# Margin comments on the singlet probability of a radical pair

**The annotated statement.** Two electron spins start in their singlet state and have no exchange coupling. In high field, with nuclei of spin 1/2 on radical 1,

$$p_S(t)=\tfrac12+\tfrac12\cos\!\left(\frac{\Delta g\,\mu_B B\,t}{\hbar}\right)\prod_k\cos\!\left(\frac{a_k t}{2}\right).$$

In zero field, with a single such nucleus,

$$p_S(t)=\tfrac58+\tfrac38\cos(at).$$

**On the conventions.** Spin operators are dimensionless, and Hamiltonians are divided by $\hbar$, so every $a_k$ is an angular frequency. The field $B$ lies along $z$, $\omega_i=g_i\mu_BB/\hbar$, $\Delta g=g_1-g_2$ and $\Delta\omega=\omega_1-\omega_2$. The hyperfine coupling is isotropic, $a_k\,\mathbf S_1\cdot\mathbf I_k$. Dipolar coupling between the electrons, relaxation and reaction are left out.

**On the system.** Radical 1 is a model of the anion of the process gas sulfur hexafluoride, with six equivalent $^{19}$F nuclei of spin 1/2. Radical 2 carries no magnetic nuclei. The coupling is assumed to be $a/2\pi=$ 500 MHz and the difference of g values is assumed to be $\Delta g=$ 0.001. The high-field case has $B=$ 3 T. The smallest model keeps both electrons and one of the six nuclei.

## Comment 1, at "start in their singlet state"

This phrase fixes the electrons and leaves the nuclei open. The formulas take the nuclei as unpolarised. With $P_S=\tfrac14-\mathbf S_1\cdot\mathbf S_2$, the projector on the electron singlet, and $n$ nuclei,

$$\rho(0)=\frac{P_S}{2^n},\qquad p_S(t)=\mathrm{Tr}\left[P_S\,U(t)\,\rho(0)\,U^\dagger(t)\right].$$

The trace sums over all final nuclear states, because the question asked of the pair concerns its electrons alone.

## Comment 2, at "in high field"

The isotropic coupling of one nucleus contains $aS_{1z}I_z$ and the flip-flop term $\tfrac a2(S_{1+}I_-+S_{1-}I_+)$. The latter connects $|\alpha,-\tfrac12\rangle$ with $|\beta,+\tfrac12\rangle$. If the nuclear Zeeman term is $\nu I_z$, these states differ in energy by $\delta=\omega_1-\nu$, taken positive. About their common centre the two levels lie at

$$\pm\tfrac12\sqrt{\delta^2+a^2}.$$

The largest probability of a flip-flop is $a^2/(a^2+\delta^2)$, and each level moves by less than $a^2/(4\delta)$. Both vanish for $\delta\to\infty$ at fixed $a$, $\Delta\omega$ and $t$. The high-field formula belongs to this limit, in which

$$H=\omega_1S_{1z}+\omega_2S_{2z}+S_{1z}\sum_k a_kI_{kz}.$$

The nuclear Zeeman term commutes with this $H$ and with $P_S$, so it drops out of $p_S$. All high-field numbers below are those of this truncated Hamiltonian.

## Comment 3, at the first 1/2

The truncated $H$ conserves $S_{1z}+S_{2z}$. A singlet therefore stays in the space of $|\alpha\beta\rangle$ and $|\beta\alpha\rangle$, which also holds $T_0$. For fixed nuclear quantum numbers $m_k=\pm\tfrac12$, the energies of these two states differ by

$$\Omega_m=\Delta\omega+\sum_ka_km_k.$$

With $|S\rangle=(|\alpha\beta\rangle-|\beta\alpha\rangle)/\sqrt2$, the amplitude for remaining in $S$ is

$$\tfrac12\left(e^{-i\Omega_mt/2}+e^{i\Omega_mt/2}\right)=\cos\frac{\Omega_mt}{2}.$$

Its square is $\tfrac12+\tfrac12\cos\Omega_mt$. The beat is thus the relative precession of the two electrons, and its frequency is the full difference $\Omega_m$.

## Comment 4, at the product of cosines

For the one-nucleus model, $\Omega_\pm=\Delta\omega\pm a/2$, each with weight 1/2. Hence

$$\tfrac12\left[\cos(\Omega_+t)+\cos(\Omega_-t)\right]=\cos(\Delta\omega\,t)\cos\frac{at}{2},$$

$$p_S^{(1)}(t)=\tfrac12+\tfrac12\cos(\Delta\omega\,t)\cos\frac{at}{2}.$$

This is the general statement with one factor. The beats have the frequencies 292 MHz and 208 MHz, taken as positive numbers.

Each further nucleus splits every $\Omega_m$ into two values and so multiplies the average by its own $\cos(a_kt/2)$. Six equivalent nuclei give

$$p_S^{(6)}(t)=\tfrac12+\tfrac12\cos(\Delta\omega\,t)\cos^6\frac{at}{2}.$$

Written as a sum, the same average runs over $M=-3,\dots,3$ with frequencies $\Delta\omega+aM$ and weights $\binom{6}{3+M}/2^6$.

## Comment 5, at the order of squaring and averaging

The square comes first. Different nuclear states are orthogonal, so their probabilities add. Averaging the amplitudes of the one-nucleus model and then squaring would give

$$\cos^2\frac{\Delta\omega\,t}{2}\,\cos^2\frac{at}{4}.$$

At $t=2\pi/a$, which is 2 ns, this expression is zero. The correct value is $\tfrac12-\tfrac12\cos(2\pi\Delta\omega/a)$, here 0.068. For $\Delta\omega=0$ the two expressions coincide, so a check with equal g values cannot reveal the mistake.

## Comment 6, at "in zero field"

Now the flip-flop terms stay, and $H=a\,\mathbf S_1\cdot\mathbf J$, where $\mathbf J$ is the total spin of the equivalent nuclei. One nucleus has $J=\tfrac12$. Put $N=2J+1$ and define

$$K=\frac{4\,\mathbf S_1\cdot\mathbf J+1}{N}.$$

Electron 1 and the nuclei couple to $J+\tfrac12$ or, for $J>0$, to $J-\tfrac12$. In these states $\mathbf S_1\cdot\mathbf J$ equals $J/2$ or $-(J+1)/2$, so $K$ equals $+1$ or $-1$. Therefore $K^2=1$, and

$$U=e^{iat/4}\left(\cos\theta-iK\sin\theta\right),\qquad \theta=\frac{Nat}{4}.$$

One more fact closes the calculation. Write $\mathbf S_1$ as half the sum of $\mathbf S_1+\mathbf S_2$ and $\mathbf S_1-\mathbf S_2$. The first annihilates the singlet. The second changes sign when the electrons are exchanged and carries the singlet into triplets. Hence $P_S\mathbf S_1P_S=0$ and $P_SKP_S=P_S/N$, which gives

$$P_SUP_S=e^{iat/4}\left(\cos\theta-\frac{i}{N}\sin\theta\right)P_S,$$

$$p_{S,J}(t)=\cos^2\frac{Nat}{4}+\frac1{N^2}\sin^2\frac{Nat}{4}.$$

For one nucleus $N=2$, and

$$p_S(t)=1-\tfrac34\sin^2\frac{at}{2}=\tfrac58+\tfrac38\cos(at).$$

No average over the nuclear orientation was needed: both orientations give the same probability.

## Comment 7, at 5/8 and at the missing factor 1/2 in the cosine

The zero-field beat of the one-nucleus model has the frequency $a$, the splitting between the states of total spin 1 and 0 formed by electron 1 and the nucleus. In high field with $\Delta\omega=0$ the frequency is $a/2$, the precession frequency of electron 1 in the field of a nucleus with $m=\pm\tfrac12$.

The means over whole periods differ as well: 5/8 in zero field and 1/2 in high field with $\Delta\omega=0$. In zero field all three triplet states are reached. Since $H$ and $\rho(0)$ are invariant under rotations, each triplet state receives the same share,

$$p_{T_+}=p_{T_0}=p_{T_-}=\tfrac14\sin^2\frac{at}{2}.$$

The singlet probability thus never falls below 1/4.

## Comment 8, at "a single such nucleus"

The restriction matters, since the zero-field result for six nuclei is no product of six one-nucleus factors. The number $d_J$ of multiplets with total spin $J$ follows by subtracting the number of states with $M=J+1$ from that with $M=J$:

$$d_0=\tbinom63-\tbinom62=5,\quad d_1=\tbinom62-\tbinom61=9,\quad d_2=\tbinom61-\tbinom60=5,\quad d_3=1.$$

Each $J$ has the weight $d_J(2J+1)/2^6$. Inserting $p_{S,J}$ from Comment 6 yields

$$p_S^{(6)}(t)=1-\tfrac38\sin^2\frac{3at}{4}-\tfrac38\sin^2\frac{5at}{4}-\tfrac3{28}\sin^2\frac{7at}{4}.$$

At $t=2\pi/a$ all three squared sines equal 1 and $p_S^{(6)}=\tfrac17$, whereas the one-nucleus model has returned to 1. The six-nucleus pair returns to 1 first at $t=4\pi/a$. Indeed, a full return requires $3x$, $5x$ and $7x$, with $x=at/4$, to be multiples of $\pi$; then $x=2(3x)-5x$ is one too.

With six nuclei the zero-field singlet probability takes twice as long to return to 1 as with one nucleus. Both probabilities are plotted against time for $a/2\pi=$ 500 MHz. At the marked time $2\pi/a$ the one-nucleus curve is back at 1, while the six-nucleus curve is at its minimum of 1/7.

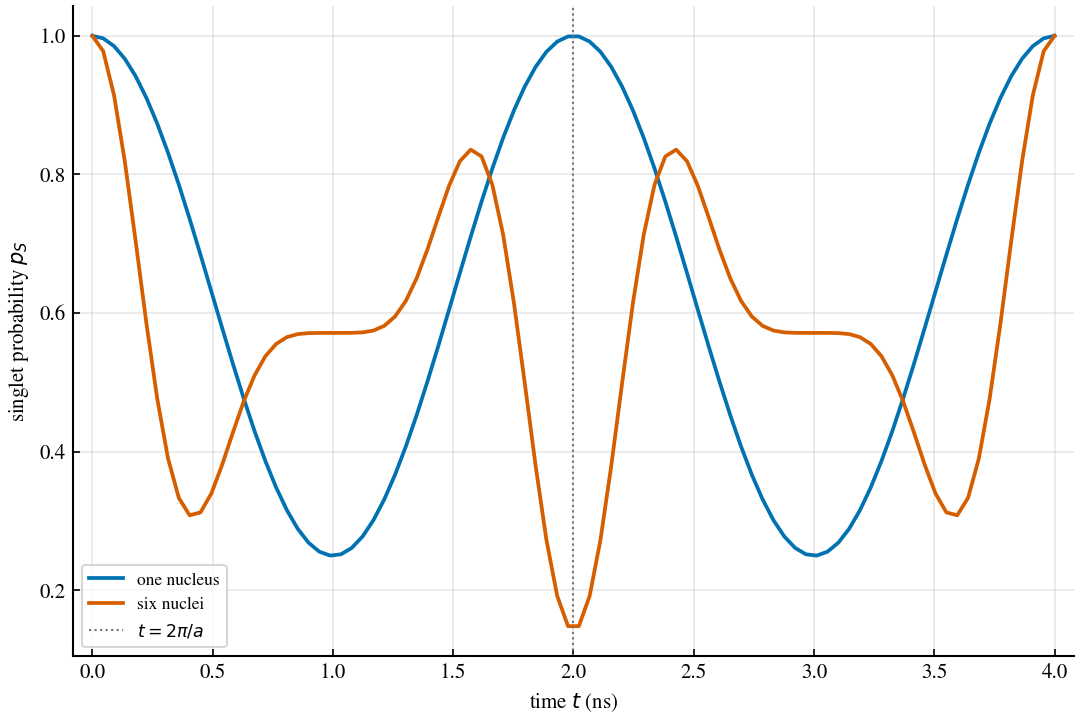

## Comment 9, at the numbers

The table evaluates the four closed forms. The high-field columns use $\Delta\omega/2\pi=$ 42.0 MHz.

| $t$ in ns | High field, one nucleus | High field, six nuclei | Zero field, one nucleus | Zero field, six nuclei |
|---|---|---|---|---|
| 0.5 | 0.850 | 0.562 | 0.625 | 0.344 |
| 1 | 0.500 | 0.500 | 0.250 | 0.571 |
| 2 | 0.068 | 0.932 | 1.000 | 0.143 |
| 4 | 0.746 | 0.746 | 1.000 | 1.000 |

At 1 ns the factor $\cos(at/2)$ vanishes, and both high-field columns show 1/2 whatever $\Delta\omega$ is. At 2 ns this factor is $-1$. One nucleus keeps the sign and six nuclei remove it, so the two high-field entries add up to 1. At 4 ns the factor is $+1$, and the two entries agree.

## Comment 10, at short times

Expanding the high-field formula to second order in $t$ gives

$$p_S(t)=1-\left(\frac{\Delta\omega^2}{4}+\frac1{16}\sum_ka_k^2\right)t^2+\dots$$

For $\Delta\omega=0$ the coefficient of $-t^2$ is $a^2/16$ with one nucleus and $3a^2/8$ with six. The zero-field formulas give $3a^2/16$ and $9a^2/8$. In both cases zero field triples the initial loss of singlet character: the $x$, $y$ and $z$ parts of the coupling then contribute equally, while the high-field Hamiltonian retains the $z$ part.